## Broadside radiation of a dipole on a dielectric half-space

Air fills $z<0$ and a lossless, nonmagnetic, isotropic dielectric of relative permittivity $\varepsilon_r>1$ fills $z>0$. The refractive indices are $n_a=1$ and $n_d=n=\sqrt{\varepsilon_r}$, and the subscript $i$ stands for either medium. A point dipole $p$ along $x$ lies at the origin, in the interface. Fields vary as $e^{-i\omega t}$ and amplitudes are peak values. Further, $k_0=\omega/c$ and $Z_0=\mu_0c$. The radiation intensity $U$ is the time-averaged power per unit solid angle, and *broadside* means the two directions normal to the interface.

### Problem 1: The field that a plane wave produces at the interface

A plane wave polarised along $x$ with electric amplitude $E_0$ arrives at normal incidence from a medium of index $n_1$. The medium behind the interface has index $n_2$. Find the total electric field at the interface, and evaluate it for incidence from the air and from the dielectric.

**Solution.** Let the reflected and transmitted amplitudes be $\rho E_0$ and $tE_0$. In a medium of index $n_j$ the magnetic amplitude is $n_j/Z_0$ times the electric one, and it changes sign with the direction of travel. Continuity of the tangential fields requires

$$1+\rho=t,\qquad n_1(1-\rho)=n_2t .$$

Inserting $\rho=t-1$ into the second equation gives $n_1(2-t)=n_2t$, hence

$$t=\frac{2n_1}{n_1+n_2}.$$

For the two directions of incidence,

$$t_a=\frac{2}{1+n}\quad\text{(from the air)},\qquad t_d=\frac{2n}{1+n}\quad\text{(from the dielectric)}.$$

Both cases are contained in $t_i=2n_i/(1+n)$. The interface field is $n$ times larger when a wave of the same electric amplitude comes from the dielectric.

### Problem 2: From reception to radiation

Use Lorentz reciprocity to find the far field of the interface dipole on the $z$ axis, at a distance $r$ in medium $i$.

**Solution.** Place a test dipole $p'$, also along $x$, on the axis at distance $r$ in medium $i$. First consider its field in an unbounded medium with wavenumber $k=n_ik_0$. With $R$ the distance from the test dipole, the $x$ component is

$$E_x=\mu_0\omega^2p'\left(1+\frac{1}{k^2}\frac{\partial^2}{\partial x^2}\right)\frac{e^{ikR}}{4\pi R}.$$

At the origin, where $R=r$, this becomes

$$E_x=\mu_0\omega^2p'\,\frac{e^{ikr}}{4\pi r}\left[1+\frac{i}{kr}-\frac{1}{(kr)^2}\right].$$

As $r\to\infty$ the bracket tends to 1, and the wave near the origin tends to a plane wave of amplitude

$$E_0=\frac{\mu_0\omega^2p'}{4\pi r}e^{ikr}.$$

The index enters the phase of $E_0$ but not its magnitude. By Problem 1, the field at the interface dipole is $t_iE_0$ to leading order in $1/r$.

For two point dipoles of equal frequency in linear media with scalar permittivity and permeability, Lorentz reciprocity states

$$p\,E_x^{(p')}(\text{at }p)=p'\,E_x^{(p)}(\text{at }p').$$

The left side is $p\,t_iE_0$. Division by $p'$ gives the radiated field

$$E_i(r)=t_i\,\frac{\mu_0\omega^2p}{4\pi r}\,e^{in_ik_0r}
=\frac{2n_i}{1+n}\,\frac{\mu_0\omega^2p}{4\pi r}\,e^{in_ik_0r}.$$

At equal distances, the broadside field in the dielectric is therefore $n$ times the field in the air.

### Problem 3: The ratio of intensities

Find the broadside intensities $U_a$ and $U_d$ and their ratio. Then show that the ratio also holds for a current of finite length along $x$ in the interface.

**Solution.** In the far zone the power flux is $n_i|E_i|^2/(2Z_0)$. Multiplication by $r^2$ gives

$$U_i=\frac{n_ir^2|E_i|^2}{2Z_0}=n_it_i^2\,U_0,\qquad
U_0=\frac{\mu_0\omega^4|p|^2}{32\pi^2c}.$$

Here $U_0$ is the broadside intensity of the same dipole in unbounded air, for which $n_i=t_i=1$. With the interface present,

$$\frac{U_a}{U_0}=\frac{4}{(1+n)^2},\qquad
\frac{U_d}{U_0}=\frac{4n^3}{(1+n)^2},$$

and therefore

$$\boxed{\frac{U_d}{U_a}=n^3=\varepsilon_r^{3/2}}$$

Two powers of $n$ come from the squared field ratio. The third comes from the wave admittance $n_i/Z_0$, which converts the squared field into power flux.

As $n$ grows from 1, the broadside intensity in the dielectric rises above $U_0$, while that in the air falls below it. The figure shows both intensities relative to $U_0$ against $n$, for a fixed dipole moment and frequency. On the logarithmic vertical axis, the distance between the curves represents the ratio $n^3$.

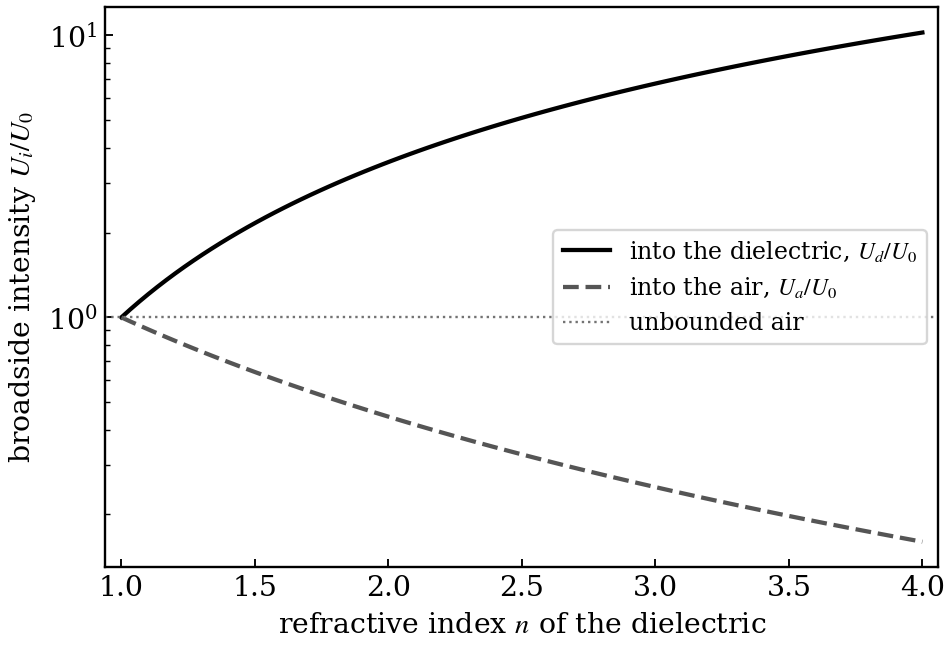

Now let a current $I(x)$ flow along a finite line in the interface. Its element of length $dx$ has the dipole moment $dp=iI\,dx/\omega$, because $I\,dx=-i\omega\,dp$. The distances from the elements to a point on the axis differ by amounts that vanish as $r\to\infty$. All elements then share the same propagation factor, and $p$ is replaced by $(i/\omega)\int I\,dx$ in both media. This factor cancels in $U_d/U_a$, provided that the integral is not zero.

### Problem 4: The same field without reciprocity

Confirm the far field of Problem 2 by expanding the dipole current in waves along the interface. Use the expansion to explain why an infinite uniform current sheet has a flux ratio of $n$ instead of $n^3$.

**Solution.** The dipole has the current moment $M=-i\omega p$, so its surface current density is $M\,\delta(x)\delta(y)$ along $x$. Every Fourier component with transverse wavevector $\mathbf q$ has the amplitude $M$. Define

$$\beta_i=\sqrt{n_i^2k_0^2-q^2},\qquad \operatorname{Im}\beta_i\ge0 .$$

The tangential electric field is continuous, and the surface current fixes the jump of the tangential magnetic field. The current thus drives the wave admittances of the two sides in parallel. These admittances are $\beta_i/(\omega\mu_0)$ for the current component perpendicular to $\mathbf q$ and $\omega\varepsilon_0n_i^2/\beta_i$ for the parallel component. On the axis the directions of $\mathbf q$ average out, and each component contributes with weight $\tfrac12$:

$$F(q)=-\frac M2\left[\frac{\omega\mu_0}{\beta_a+\beta_d}+\frac{\beta_a\beta_d}{\omega\varepsilon_0(\beta_d+\varepsilon_r\beta_a)}\right],$$

$$E_i(r)=\frac1{2\pi}\int_0^\infty qF(q)\,e^{i\beta_ir}\,dq .$$

Since $q\,dq=-\beta_i\,d\beta_i$, the integral runs over $\beta_i$ from $i\infty$ through 0 to $n_ik_0$, with integrand $\beta_iFe^{i\beta_ir}$. Integration by parts leaves a boundary term at $\beta_i=n_ik_0$, where $q=0$. The remaining integral contains the derivative of $\beta_iF$, whose singularities are integrable inverse square roots. It tends to zero as $r\to\infty$, by the Riemann–Lebesgue lemma on the real part of the path and by exponential decay on the imaginary part. Hence

$$E_i(r)\to-\frac{i n_ik_0}{2\pi r}F(0)\,e^{in_ik_0r}.$$

At $q=0$ both terms in the bracket equal $Z_0/(1+n)$, so $F(0)=-MZ_0/(1+n)$. With $M=-i\omega p$ and $k_0Z_0=\omega\mu_0$,

$$E_i(r)\to\frac{n_i}{1+n}\,\frac{\mu_0\omega^2p}{2\pi r}\,e^{in_ik_0r},$$

which is the result of Problem 2.

A uniform sheet with surface current density $K$ contains the component $q=0$ alone. It produces the same field magnitude $Z_0|K|/(1+n)$ on both sides, so its flux ratio equals the admittance ratio $n$. A dipole excites a continuum of $\mathbf q$. Near the axis, an element of solid angle $d\Omega$ in medium $i$ collects the range $d^2q=n_i^2k_0^2\,d\Omega$. The same solid angle therefore collects $n^2$ times as large a range in the dielectric, and $n\cdot n^2=n^3$.

### Problem 5: A dipole on an InP substrate lens

A dipole lies at the centre of the flat face of an InP hemisphere and operates at 600 GHz. It carries a uniform current of amplitude 1 mA over a length of 5 µm. Model InP as lossless with a single undamped lattice resonance. Take the lens radius as large enough for ray optics, and treat the flat face as unbounded. Find

1. the permittivity at the operating frequency;
2. a matching layer for the curved surface;
3. the two broadside intensities and their ratio.

**Solution.** *Permittivity.* Compiled values for InP at 300 K are $\varepsilon_s=$ 12.34 for the static and $\varepsilon_\infty=$ 9.6 for the high-frequency dielectric constant (Rakita 2019). The transverse optical wavenumber is $\tilde\nu_T=$ 307 cm⁻¹ (Ioffe Institute, temperature not stated). The single-resonance model is

$$\varepsilon_r(\tilde\nu)=\varepsilon_\infty+\frac{(\varepsilon_s-\varepsilon_\infty)\,\tilde\nu_T^2}{\tilde\nu_T^2-\tilde\nu^2},\qquad \tilde\nu=\frac fc .$$

It reduces to $\varepsilon_s$ at zero frequency and to $\varepsilon_\infty$ far above the resonance. The operating wavenumber is 20.0 cm⁻¹, which gives $\varepsilon_r=$ 12.35 and $n=$ 3.514.

*Matching layer.* Rays from the centre of the hemisphere meet its curved surface at normal incidence. They are not bent, so the solid angle of a ray bundle is preserved. Let a layer of index $m$ and thickness $d=\lambda_0/(4m)$ cover this surface, where $\lambda_0=c/f$. A quarter-wave layer of impedance $Z_0/m$ transforms the air impedance $Z_0$ into

$$\frac{(Z_0/m)^2}{Z_0}=\frac{Z_0}{m^2}.$$

This equals the impedance $Z_0/n$ of the lens material when $m=\sqrt n$. The layer thus needs the index 1.87 and the thickness 66.6 µm. No ray is then reflected back to the dipole, which radiates as it would into a half-space. The intensity $U_d$ passes unchanged into the air beyond the lens.

*Intensities.* With $|p|=I\ell/\omega$, where $I$ is the current amplitude and $\ell$ the length, the reference intensity is

$$U_0=\frac{\mu_0\omega^2(I\ell)^2}{32\pi^2c}.$$

Its value is 4.72 × 10⁻⁹ W/sr. Problem 3 then gives:

| Broadside direction | $U_i/U_0$ | $U_i$ (W/sr) |
|---|---:|---:|
| into the air at the flat face | 0.196 | 9.26 × 10⁻¹⁰ |
| through the lens | 8.52 | 4.02 × 10⁻⁸ |

The ratio is

$$\frac{U_d}{U_a}=\varepsilon_r^{3/2},$$

with the value 43.4, or 16.4 dB. Using $\varepsilon_\infty$ in place of the permittivity at the operating frequency would give 29.7, which is too low within this model because it omits the lattice contribution.